# Counting ions and counting electrons on tin dioxide grains

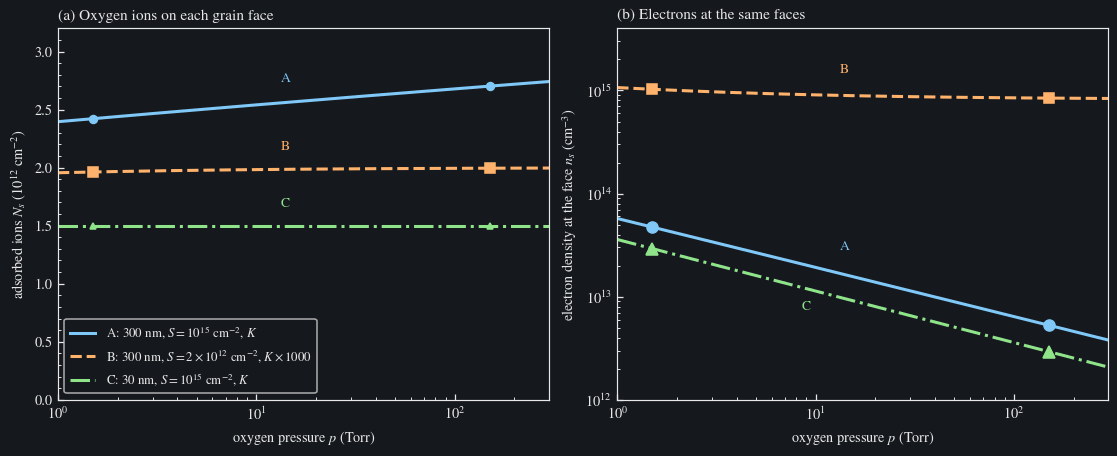

The curves are model equilibria at 573 K, with O⁻ as the only adsorbed species. Oxygen uptake would measure panel (a); for the large grains A and B, barrier-limited contact conductance would track panel (b). With $S$ sites per area and adsorption constant $K$, mass action links them:

$$\frac{N_s}{S-N_s}=K\sqrt{p}\,n_s$$

1. **B and C are both nearly level in (a).** B is running out of sites; C, a thin grain, has run out of electrons to give.

2. **In (b), they part.** Between the markers $\sqrt p$ grows tenfold. C's left side is fixed by its donors, so $n_s$ must absorb the whole factor. B's left side can still grow, because its few empty sites can become fewer.

3. **A falls slightly less steeply than C.** Its sites are mostly empty, so $n_s\propto N_s/\sqrt p$. Divide A's two marker heights in (a), and you have the factor by which its fall in (b) misses ten.

4. **B's small drop in (b) counts vacancies.** From marker to marker $n_s$ falls by about 1.2, so the left side rises by $10/1.2\approx8$. With $N_s$ almost constant, empty sites have become about eight times rarer. In (a), that is a barely visible closing of the gap below 2.0.